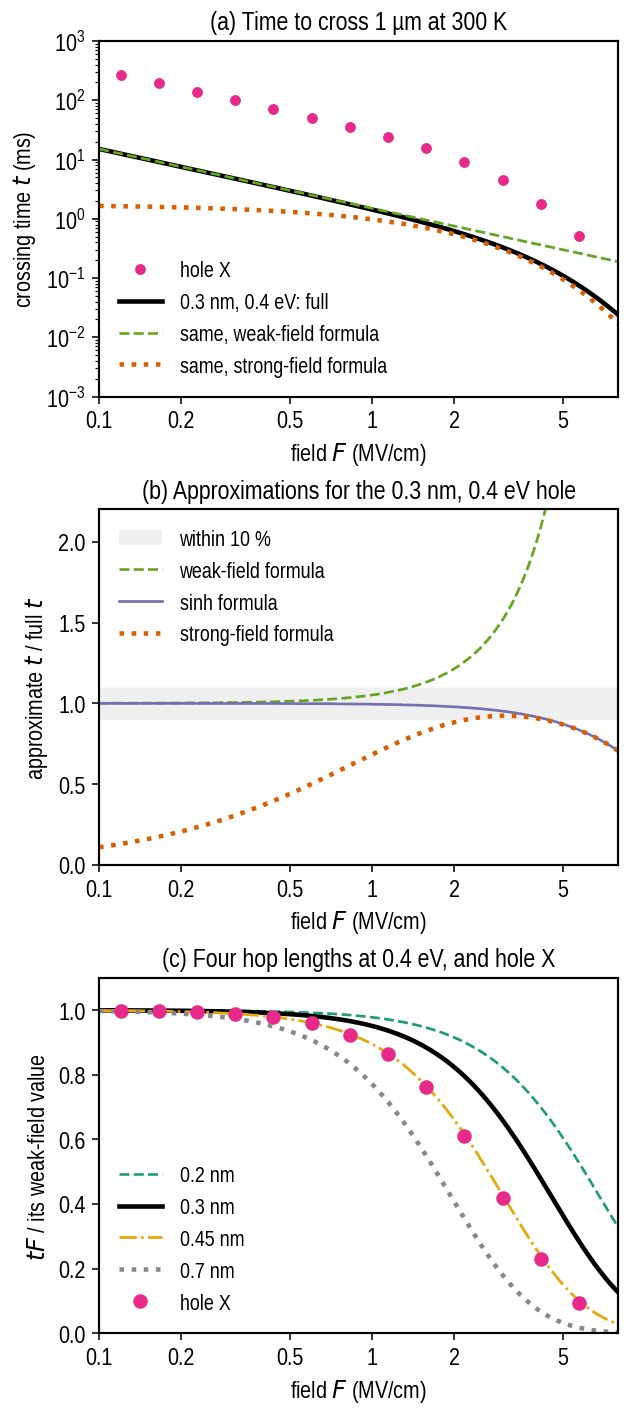

Magenta hole X is a self-trapped hole in a model oxide, hopping between neighbouring sites under a field $F$. Its crossing times are calculated, not measured, with the same hopping model as the curves. Its hop length $a$ and barrier $E_a$ are withheld. A plot of this type gives up the first through its shape and the second through its height, in that order.

**1. Separate height from shape.**

At the left of panel (a), the magenta points run parallel to the black curve: ten times the field, a tenth of the time. There the crossing time over a distance $L$ is

$$t\approx\frac{L\,kT}{e a^2\nu F}\,e^{E_a/kT},$$

where $\nu$ is the attempt rate in each direction and $kT=0.0259$ eV. Height alone can't separate a short hop over a low barrier from a long hop over a high one.

Panel (c) removes the height. Multiplying $t$ by $F$ flattens the weak-field part, and dividing by its plateau value cancels $\nu$ and the factor $e^{E_a/kT}$. What remains is the bend.

**2. Know what sets the bend.**

One hop along the field gains the energy $w=eFa$. This lowers the forward barrier by about $w/2$ and raises the backward one by as much, so the plotted quantity is nearly

$$\frac{z}{\sinh z},\qquad z=\frac{eFa}{2kT}.$$

Field and hop length enter only as a product. On a logarithmic field axis, a longer hop therefore slides the same curve to the left. The hidden length has become a sideways distance.

**3. Measure the slide at half height.**

Follow the level 0.5 across panel (c). The black curve, with $a=0.3$ nm, crosses it near 4.0 MV/cm. Now find where a smooth line through the magenta points crosses it, and call that field $F_X$. Then

$$a_X\approx 0.3\ \text{nm}\times\frac{4.0\ \text{MV/cm}}{F_X}.$$

Check the result against the legend: one of the four curves runs through the points over the whole bend, and its label should agree with your value.

Why calibrate on the black curve instead of using the formula directly? The function $z/\sinh z$ reaches one half at $z=2.18$, which for 0.3 nm means 3.8 MV/cm, slightly too low. The blue curve in panel (b) shows the cause: the sinh formula increasingly underestimates the time as the field grows. It omits a small barrier increase, $w^2/16E_a$. Comparing two full curves at the same height largely cancels this error, because $w$ is then nearly the same for both. The unknown barrier enters the shape only through this small term, so templates drawn for 0.4 eV can serve for a hole with a somewhat different barrier.

**4. Return to the height.**

With $a_X$ known, panel (a) becomes useful again. At its left end, the magenta points lie about 20 times above the black curve. The longer hop should have made X faster by $(a_X/0.3\ \text{nm})^2$, which your reading puts at a little over 2. The barrier must make up for both factors, about 45 in all:

$$E_X-0.4\ \text{eV}\approx kT\ln 45\approx0.10\ \text{eV}.$$

So X hops farther than the black hole, but over a barrier of about 0.50 eV.

**5. Ask how firmly each number is held.**

A 5% error in $F_X$ changes the hop length by about 5%, but the barrier by only $2kT\times0.05\approx3$ meV, because the barrier depends on a logarithm.

The assumptions matter differently. The barrier value takes $\nu=10^{13}\ \mathrm{s^{-1}}$ for X, as for the black curve. If X's attempt rate were ten times smaller, the same height would require a barrier lower by $kT\ln10\approx0.06$ eV. The bend would hardly move. To separate $\nu$ from $E_a$, you would need crossing times at several temperatures.

The hop length has its own condition: the field sees only the part of a hop that points along it. For a zigzag chain, the bend gives that projection, not the full distance between sites.

**For the next plot of this kind:** make sure that the data reach both the plateau and the bend. Without the plateau, you can't normalise the curve; without the bend, hop length and barrier remain tied together.